\section*{Response of the apparent activation energy of Si(110) etching to changed conditions}

\subsection*{Question}

A model silicon (110) surface is etched in 25 wt\% TMAH between 60 and 90~$^\circ$C. The composition of the bath is fixed. Exposed atoms lie in zigzag chains and belong to two site types:
\begin{itemize}
\item Type 1 is an atom inside an intact chain. Its removal opens the chain and creates two chain ends, which recede in opposite senses.
\item Type 2 is an atom at a chain end. Its removal shifts the end by one site.
\end{itemize}
Every event removes one atom and exposes one atom below, so the number of exposed sites is constant. The removal rates per site are $k_i=A\,e^{-\beta E_i}$ with $\beta=1/(k_BT)$ and a common prefactor $A$ that does not depend on temperature. The assumed barriers are $E_1=0.70$~eV and $E_2=0.50$~eV. Kelvin temperatures are Celsius values plus 273.15.

Find the apparent activation energy $E_{\mathrm{app}}=-d\ln R/d\beta$ at 75~$^\circ$C. Then predict the sign and size of its response, first by reasoning and then by calculation, to
\begin{enumerate}
\item heating from 60 to 90~$^\circ$C;
\item an assumed increase $\delta=0.04$~eV of $E_1$ alone;
\item the same increase of $E_2$ alone;
\item a wafer tilt along the chains that supplies an assumed net excess $s=0.2$ of ends of one sense per exposed site;
\item heating from 60 to 90~$^\circ$C on the tilted wafer.
\end{enumerate}
Changes 2 to 4 are made at 75~$^\circ$C.

\subsection*{Solution (a): the site average (4 marks)}

Let $N_i$ be the number of sites of type $i$ per exposed site. The etch rate is proportional, with a temperature-independent factor, to
\begin{equation}
R=\sum_i N_i k_i .
\end{equation}
Differentiation of the logarithm gives
\begin{equation}
-\frac{d\ln R}{d\beta}
=\frac{1}{R}\sum_i N_ik_i\left(-\frac{d\ln k_i}{d\beta}-\frac{d\ln N_i}{d\beta}\right).
\end{equation}
The first term in the bracket is $E_i$. Hence
\begin{equation}
E_{\mathrm{app}}=\sum_i w_i(E_i+D_i),\qquad
w_i=\frac{N_ik_i}{R},\qquad
D_i=-\frac{d\ln N_i}{d\beta}.
\label{eq:avg}
\end{equation}
Since each event removes one atom, $w_i$ is the share of atoms removed from type $i$. A positive $D_i$ means that the population of type $i$ grows on heating.

\subsection*{Solution (b): the site populations (6 marks)}

Let $p$ and $m$ be the fractions of exposed sites that are ends receding in the two senses. Then $N_2=\theta=p+m$ and $N_1=1-\theta$. Ends appear and vanish in pairs of opposite sense, so $s=p-m$ is conserved and is set by the wafer tilt.

Openings create pairs at the rate $k_1(1-\theta)$ per exposed site. In the mean-field premise, the site next to a receding end holds an opposite end with a probability equal to the fraction of such ends. Encounters, each of which destroys one pair, then occur at the rate $2k_2pm$. With $4pm=\theta^2-s^2$ and $r=k_1/k_2$, the steady state obeys
\begin{equation}
2r(1-\theta)=\theta^2-s^2,\qquad
\theta=-r+\sqrt{r^2+2r+s^2}.
\label{eq:bal}
\end{equation}
The other root of the quadratic is negative.

Write $\Delta=E_1-E_2$, so that $d\ln r/d\beta=-\Delta$. The logarithmic derivative of the balance gives
\begin{equation}
\Lambda=\frac{d\theta}{d\ln r}
=\frac{(\theta^2-s^2)(1-\theta)}{2\theta-\theta^2-s^2},\qquad
D_2=\frac{\Delta\Lambda}{\theta},\qquad
D_1=-\frac{\Delta\Lambda}{1-\theta}.
\label{eq:D}
\end{equation}
The balance also fixes the removal shares:
\begin{equation}
w_1=\frac{\theta^2-s^2}{\theta^2-s^2+2\theta},\qquad w_2=1-w_1 .
\label{eq:w}
\end{equation}

For the untilted wafer, $s=0$, these become
\begin{equation}
w_1=\frac{\theta}{2+\theta},\quad
w_2=\frac{2}{2+\theta},\quad
D_1=-\frac{\Delta\,\theta}{2-\theta},\quad
D_2=\frac{\Delta(1-\theta)}{2-\theta}.
\end{equation}
Insertion into Eq.~(\ref{eq:avg}) yields
\begin{equation}
E_{\mathrm{app}}=E_2+f\Delta,\qquad
f=\frac{2(1-\theta^2)}{4-\theta^2}
=\frac12-\frac{3\theta^2}{8}+\ldots
\label{eq:flat}
\end{equation}
The corresponding rate is $R=k_2\theta(1+\theta/2)$.

At 75~$^\circ$C the end fraction is $\theta=0.0492$. Intact chains supply 2.40\% of the removed atoms and ends supply 97.6\%. The population terms are $D_1=-5.04$~meV and $D_2=97.5$~meV. The result is
\begin{equation}
E_{\mathrm{app}}=0.5998\ \mathrm{eV}.
\end{equation}
Omitting both $D_i$ would give 0.5048~eV. The difference arises because the ends that supply most of the atoms become more numerous on heating.

\subsection*{Solution (c): the five changes}

\paragraph{1. Heating the untilted wafer (3 marks).}
\emph{Reasoning.} Since $E_1>E_2$, heating raises $r$ and therefore $\theta$. Two responses compete. A larger share $w_1$ of removals has the high barrier, which contributes $+\theta\Delta/2$ to first order in $\theta$. The term $w_2D_2$ falls from $\Delta/2$ by the same $\theta\Delta/2$. The first-order changes cancel, and Eq.~(\ref{eq:flat}) leaves a second-order decrease.

\emph{Calculation.} The end fraction rises from 0.0425 to 0.0563. The apparent activation energy changes by −0.10~meV. The rate rises by a factor of 5.618. An Arrhenius factor with the single value of $E_{\mathrm{app}}$ at 75~$^\circ$C gives 5.618.

\paragraph{2. A higher barrier inside the chains (4 marks).}
\emph{Reasoning.} A higher $E_1$ raises $\Delta$ and lowers $r$ and $\theta$. By Eq.~(\ref{eq:flat}), $f$ increases as $\theta$ decreases. Both factors of $f\Delta$ grow, so $E_{\mathrm{app}}$ rises. To leading order in $\theta$ the rise is $\delta/2$. The direct contribution $w_1\delta$ is 0.960~meV. The larger contribution comes from $D_2$, because the supply of ends depends on the opening of chains.

The local response follows from $\partial\theta/\partial E_1=-\beta\theta(1-\theta)/(2-\theta)$:
\begin{equation}
\frac{\partial E_{\mathrm{app}}}{\partial E_1}
=f+\frac{12\,\beta\Delta\,\theta^2(1-\theta)}{(4-\theta^2)^2(2-\theta)} .
\label{eq:slope}
\end{equation}

\emph{Calculation.} The slope at the starting point is 0.505. With the full increase $\delta$, the end fraction falls to 0.0256, and $E_{\mathrm{app}}$ changes by 20.1~meV. The rate is multiplied by 0.514.

\paragraph{3. A higher barrier at the chain ends (4 marks).}
\emph{Reasoning.} Raising both barriers equally leaves $r$, $\theta$ and $\Delta$ unchanged and raises $E_{\mathrm{app}}$ by the common amount. Therefore
\begin{equation}
\frac{\partial E_{\mathrm{app}}}{\partial E_1}
+\frac{\partial E_{\mathrm{app}}}{\partial E_2}=1 .
\end{equation}
The slope for $E_2$ is one minus that of Eq.~(\ref{eq:slope}), or one half to leading order in $\theta$. The direct contribution $w_2\delta$ is 39.0~meV. It is partly compensated because a smaller $\Delta$ makes the number of ends less sensitive to temperature and lowers $D_2$.

\emph{Calculation.} The slope at the starting point is 0.495. With the full increase, slower ends accumulate to $\theta=0.0936$. The apparent activation energy changes by 19.7~meV, and the rate is multiplied by 0.512.

The signs of the rate changes in 2 and 3 also follow from $f$. At fixed temperature,
\begin{equation}
\frac{\partial\ln R}{\partial E_1}=-\beta f,\qquad
\frac{\partial\ln R}{\partial E_2}=-\beta(1-f),
\end{equation}
and $0<f<1/2$ for $0<\theta<1$. Either increase slows etching.

\paragraph{4. Tilting the wafer (4 marks).}
\emph{Reasoning.} The tilt supplies ends whose number does not depend on temperature. The relative temperature dependence of the end population becomes weaker, so $D_2$ falls. More ends also lower the share of atoms taken from intact chains. Both effects move $E_{\mathrm{app}}$ down towards $E_2$. For $r\to0$ at fixed $s$, Eqs.~(\ref{eq:bal}) to (\ref{eq:w}) give
\begin{equation}
E_{\mathrm{app}}=E_2+\Delta\,\frac{r(1-s^2)}{s^2}+\ldots
\label{eq:tilt}
\end{equation}

\emph{Calculation.} The end fraction becomes 0.205, and $w_1$ falls to 0.491\%. The population term $D_2$ falls to 4.79~meV. Equation~(\ref{eq:avg}) now gives $E_{\mathrm{app}}=0.5057$~eV, a change of −94.1~meV. The leading term in Eq.~(\ref{eq:tilt}) puts $E_{\mathrm{app}}$ above $E_2$ by 6.11~meV; the full expression gives 5.74~meV. The rate is multiplied by 4.09. Thus a lower apparent activation energy accompanies faster etching, although neither barrier has changed.

\paragraph{5. Heating the tilted wafer (3 marks).}
\emph{Reasoning.} Heating raises $r$. The leading term in Eq.~(\ref{eq:tilt}) grows in proportion to $r$, so $E_{\mathrm{app}}$ rises. The sign is opposite to that in change 1. Ends created by chain openings now form a growing part of a population that the tilt sets at low $r$.

\emph{Calculation.} From 60 to 90~$^\circ$C, $E_{\mathrm{app}}$ rises from 0.5043 to 0.5074~eV, a change of 3.10~meV. The rate increases by a factor of 4.29.

The plot below shows $E_{\mathrm{app}}$ against the net excess $s$ at 60, 75 and 90~$^\circ$C, with the barriers fixed at $E_1=0.70$~eV and $E_2=0.50$~eV. The three curves nearly coincide at $s=0$ and fall towards $E_2$ as the tilt grows. The fall is more gradual at higher temperature, so at the marked tilt $s=0.2$ heating raises $E_{\mathrm{app}}$.

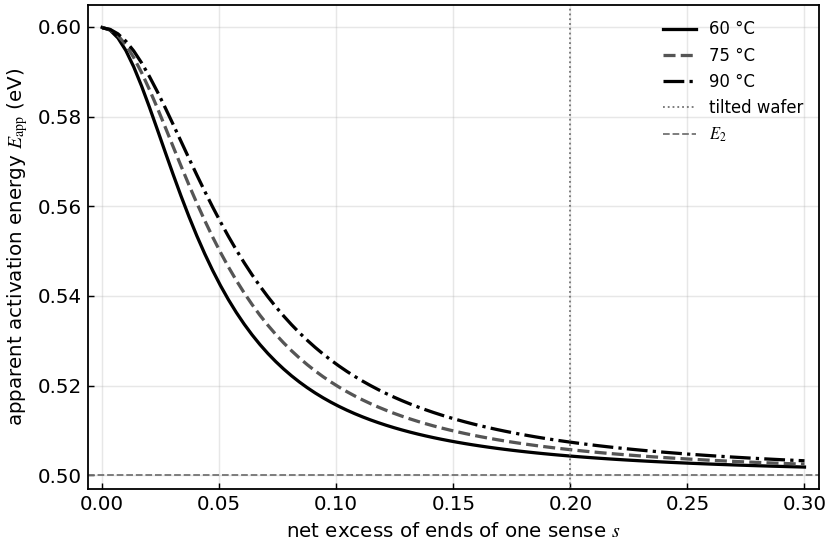

\subsection*{Solution (d): summary (2 marks)}

\begin{center}
\begin{tabular}{lrr}
\hline
Change & Change in $E_{\mathrm{app}}$ (meV) & Rate factor\\
\hline
1. Heating, untilted & −0.10 & 5.62\\
2. $E_1$ raised by $\delta$ & 20.1 & 0.514\\
3. $E_2$ raised by $\delta$ & 19.7 & 0.512\\
4. Tilt introduced & −94.1 & 4.09\\
5. Heating, tilted & 3.10 & 4.29\\
\hline
\end{tabular}
\end{center}

These values belong to the model with the stated barriers, common prefactor and mean-field encounters. In changes 2 and 3, the removal shares alone do not give the response: each barrier also acts through the population of chain ends and its temperature dependence. In change 4, the populations alter $E_{\mathrm{app}}$ at fixed barriers.